# Exponential gate control in a source-gated transistor

A source-gated transistor has a barrier contact as source, placed on top of the semiconductor film, with the gate insulator and the gate below it. The gate sets the field at the barrier, and the field sets the current. The problems below treat an n-channel device in one dimension under the source and in the gradual-channel model between source and drain.

**Conventions.**

- The source is grounded. Depth $y$ runs from the source contact ($y=0$) to the film–insulator interface ($y=t_s$).
- $\phi(y)$ is the electrostatic potential measured from its value in the film at $y=0$. The slope $F=d\phi/dy$ is positive when electrons are driven from the source towards the insulator. $E_s=F(0)$ is the field magnitude at the barrier.
- $C_i=\varepsilon_i/t_i$ and $C_s=\varepsilon_s/t_s$ are capacitances per area, with absolute permittivities $\varepsilon_i$ and $\varepsilon_s$. The elementary charge is $q>0$.
- $U=V_G-V_{FB}$ is the gate drive. $V_{FB}$ is the gate voltage at which the stack without implant and without free carriers is field-free.
- The implant under the source is a thin sheet of ionised dopants at depth $d<t_s$ with charge per area $\sigma$, positive for donors. The rest of the film is undoped.

## Problem 1: Field at the barrier for a given interface potential

The interface under the source has potential $\phi_s=\phi(t_s)$ and holds free electrons of charge $-Q_n$ per area. Find $E_s$ and $Q_n$.

**Solution.** Poisson's equation, $d^2\phi/dy^2=-\rho/\varepsilon_s$, makes $F$ constant on each side of the sheet and lowers it by $\sigma/\varepsilon_s$ across the sheet:

$$F=E_s\ (y<d),\qquad F=E_s-\frac{\sigma}{\varepsilon_s}\ (d<y<t_s).$$

Integration over the film gives

$$\phi_s=E_s t_s-\frac{\sigma}{\varepsilon_s}(t_s-d)
\quad\Rightarrow\quad
E_s=\frac{\phi_s}{t_s}+\frac{\sigma}{\varepsilon_s}\left(1-\frac{d}{t_s}\right).$$

With the abbreviation $U_d=\sigma d/\varepsilon_s$, the slope below the sheet is $(\phi_s-U_d)/t_s$.

The slope in the insulator is $(U-\phi_s)/t_i$. Gauss's law at the interface, with the electron charge $-Q_n$ there, reads $C_i(U-\phi_s)-C_s(\phi_s-U_d)=Q_n$. Hence

$$Q_n=C_i(U-\phi_s)-C_s(\phi_s-U_d).$$

At fixed $\phi_s$ the gate voltage does not appear in $E_s$. A change of $V_G$ then changes the electron charge and leaves the barrier field as it was.

## Problem 2: Source pinch-off

The drain raises $\phi_s$ until the electron charge under the source vanishes. Find the interface potential $\phi_p$ at this point and the field $E_s$ that the gate then sets. The space charge of the electrons in transit is left out.

**Solution.** Setting $Q_n=0$ gives

$$\phi_p=\frac{C_iU+C_sU_d}{C_i+C_s}.$$

Since $Q_n$ cannot be negative, $\phi_s$ cannot exceed $\phi_p$ in this one-dimensional model. Any further potential applied by the drain falls laterally, beside the source. Inserting $\phi_p$ into the result of Problem 1,

$$E_s=\frac{C_i\,(U-U_d)}{t_s(C_i+C_s)}+\frac{\sigma}{\varepsilon_s}.$$

The prefactor has a simple form:

$$\frac{C_i}{t_s(C_i+C_s)}=\frac{1}{t_e},\qquad t_e=t_s+\frac{\varepsilon_s}{C_i}=t_s+\frac{\varepsilon_s}{\varepsilon_i}t_i .$$

The length $t_e$ is the film thickness plus the insulator thickness converted to an equal thickness of semiconductor. After pinch-off,

$$\frac{dE_s}{dV_G}=\frac{1}{t_e}.$$

The gate now controls the barrier field, because no electron layer screens it. The conduction-band edge falls all the way from source to insulator if $E_s>0$ and $U>U_d$. Both conditions are premises from here on.

## Problem 3: From field to current

Electrons tunnel freely through the first length $\alpha<d$ of the film and must pass over the band edge that they meet at $y=\alpha$. The barrier at zero field is $\Phi_0$. Thermionic emission with effective Richardson constant $A^*$ feeds a source strip of width $W$ and length $S$, and the return flow into the source is left out. $\Phi_0$, $\alpha$, $A^*$ and $S$ do not depend on $V_G$. Find the current and its logarithmic slope after source pinch-off.

**Solution.** The field is uniform for $y<d$, so $\phi(\alpha)=\alpha E_s$ and the band edge at $y=\alpha$ lies at

$$\Phi=\Phi_0-q\alpha E_s .$$

The current is

$$I_p=WSA^*T^2\exp\left(-\frac{\Phi_0-q\alpha E_s}{kT}\right).$$

Its logarithm depends on the gate voltage through $E_s$ alone:

$$\boxed{\frac{d\ln I_p}{dV_G}=\frac{q\alpha}{kT}\,\frac{C_i}{t_s(C_i+C_s)}=\frac{q\alpha}{kT\,t_e}}$$

The right-hand side is independent of $V_G$, so the current is exponential in gate voltage. The quantities $W$, $S$, $A^*$ and $\Phi_0$ cancel from the slope. A measured slope therefore yields $\alpha$ once $T$ and the layer stack are known:

$$\alpha=\frac{kT}{q}\,t_e\,\frac{d\ln I_p}{dV_G}.$$

## Problem 4: What the implant changes

Compare the currents with and without the implanted sheet at the same $V_G$, both after source pinch-off and with the same $\Phi_0$ and $\alpha$.

**Solution.** The two fields differ by

$$\Delta E_s=\frac{\sigma}{\varepsilon_s}-\frac{U_d}{t_e}=\frac{\sigma}{\varepsilon_s}\left(1-\frac{d}{t_e}\right),$$

and therefore

$$\ln\frac{I_p(\sigma)}{I_p(0)}=\frac{q\alpha}{kT}\,\frac{\sigma}{\varepsilon_s}\left(1-\frac{d}{t_e}\right).$$

Since $d<t_s<t_e$, the bracket is positive. Donors raise the current and acceptors lower it. The expression does not contain $V_G$, so the implant shifts the curve of $\ln I_p$ against $V_G$ vertically and keeps its slope. Barrier adjustment and gate control are separate design choices in this model.

## Problem 5: The role of source–drain separation

Between source edge ($x=0$) and drain ($x=L$) the film is undoped and carries electrons of mobility $\mu$ at the interface. Their charge per area has magnitude $C_i(U-\phi)$, and they move by drift. The channel potential is $\phi_1$ at the source edge and $\phi_L$ at the drain end, with $\phi_p<\phi_L\le U$. For which $L$ is the current independent of $L$?

**Solution.** Current continuity gives $I=W\mu C_i(U-\phi)\,d\phi/dx$. Integration from source edge to drain end yields

$$I=\frac{W\mu C_i}{2L}\left[(U-\phi_1)^2-(U-\phi_L)^2\right].$$

This channel current falls as $\phi_1$ rises, and it reaches zero at $\phi_1=\phi_L$.

The source supplies $I_p$ when $\phi_1\ge\phi_p$. When $\phi_1<\phi_p$, the interface under the source strip is taken to follow the channel, $\phi_s=\phi_1$. Problem 1 then gives a field lower by $(\phi_p-\phi_1)/t_s$, and the source current is

$$I=I_p\exp\left[-\frac{q\alpha(\phi_p-\phi_1)}{kT\,t_s}\right].$$

The source current thus never falls as $\phi_1$ rises, while the channel current does fall. The two curves cross at most once. The crossing lies at $\phi_1\ge\phi_p$ if the channel can carry at least $I_p$ with $\phi_1=\phi_p$, which means

$$L\le L_c=\frac{W\mu C_i}{2I_p}\left[(U-\phi_p)^2-(U-\phi_L)^2\right].$$

For every $L\le L_c$ the current equals $I_p$, which contains no $L$. The potential drop $\phi_L-\phi_1$ along the channel need not vanish. It must leave the source edge at or above $\phi_p$. For $L>L_c$ the source is no longer pinched off, and the current is below $I_p$.

## Problem 6: A polycrystalline silicon device with an implanted barrier

A polycrystalline silicon film of thickness 50 nm lies on a gate insulator of thickness 50 nm. Donors with a dose of 10¹² cm⁻² sit at a depth of 10 nm under the source. The width is $W=$ 50 µm, the temperature 300 K, the gate drive $U=$ 10 V and the drain-end potential $\phi_L=$ 6 V.

The film is given the static dielectric constant of bulk silicon, 11.7 (compiled value, 300 K, Ioffe Institute), and its grain-boundary charge is set to zero. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| relative permittivity of the insulator | 4 |
| tunnelling length $\alpha$ | 4 nm |
| zero-field barrier $\Phi_0$ | 0.6 eV |
| effective Richardson constant $A^*$ | 100 A cm⁻² K⁻² |
| length of the emitting strip $S$ | 2 µm |
| channel mobility $\mu$ | 100 cm² V⁻¹ s⁻¹ |

(a) Find the gate-voltage change per decade of current. (b) Find the barrier, the current and the effect of the implant. (c) Find the current for separations of 5, 50 and 1000 µm. (d) A second device with the same stack and temperature gives made-up readings of 2 µA and 9 µA at gate voltages 2 V apart, both after source pinch-off. Extract its $\alpha$.

**Solution.** The numerical results belong to this model device, since they rest on the assumed parameters.

**(a)** The capacitance ratio is $C_i/(C_i+C_s)=$ 0.255, and the equivalent thickness is $t_e=$ 196 nm. The slope follows from the boxed result:

$$\frac{d\ln I_p}{dV_G}=\frac{q\alpha}{kT\,t_e}$$

Its value is 0.788 V⁻¹. One decade of current takes $\ln 10$ divided by this slope, or 2.92 V of gate voltage.

**(b)** The sheet gives $U_d=$ 0.155 V, which is below $U$ as required. Pinch-off occurs at $\phi_p=$ 2.66 V. The barrier field is $E_s=$ 0.0656 V/nm, and it lowers the barrier from 0.6 eV to 0.337 eV. The current is $I_p=$ 19.3 µA. By Problem 4, the implant multiplies the current by 9.69 at fixed gate voltage.

**(c)** The limiting separation is $L_c=$ 348 µm. The two shorter channels lie below it and the longest lies above it. For the shorter ones the channel equation with $I=I_p$ gives

$$\phi_1=U-\sqrt{(U-\phi_L)^2+\frac{2I_pL}{W\mu C_i}} .$$

For the longest one, $\phi_1$ is the root at which the channel current equals the reduced source current of Problem 5.

| $L$ (µm) | $\phi_1$ (V) | channel drop $\phi_L-\phi_1$ (V) | current (µA) |
|---|---|---|---|
| 5 | 5.93 | 0.0675 | 19.3 |
| 50 | 5.37 | 0.631 | 19.3 |
| 1000 | 2.36 | 3.64 | 7.51 |

In the first two rows the drop differs and the current does not, because $\phi_1$ stays above $\phi_p$. In the last row $\phi_1$ is below $\phi_p$, and the current depends on $L$.

Compared with the channel current at $\phi_1=0$, which falls as $1/L$ throughout, the device current stays at $I_p$ up to $L_c$ and falls only beyond it. Both are plotted against the source–drain separation at $U=$ 10 V and $\phi_L=$ 6 V, with the layer stack, implant and assumed parameters of this problem held fixed.

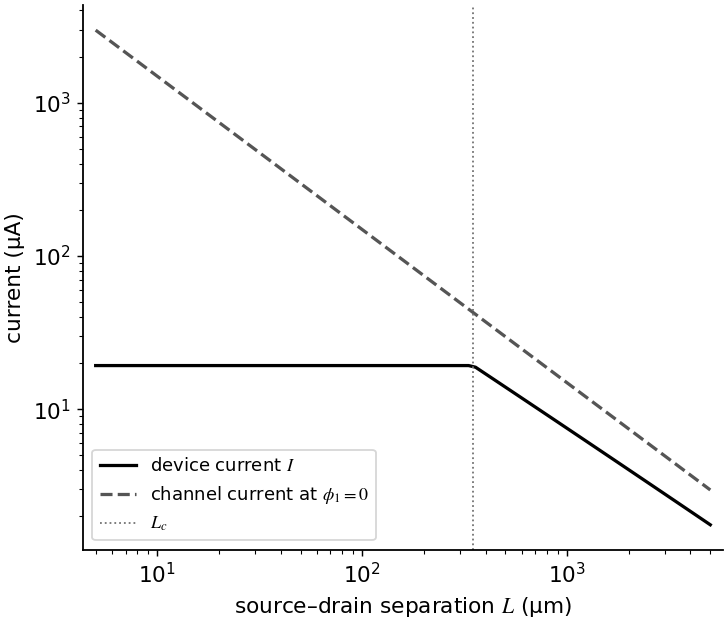

**(d)** The logarithm of the current ratio divided by the gate-voltage step is 0.752 V⁻¹. Multiplication by $(kT/q)\,t_e$ gives $\alpha=$ 3.82 nm. This extraction uses neither $\Phi_0$ nor the implanted dose, since both cancel from the slope.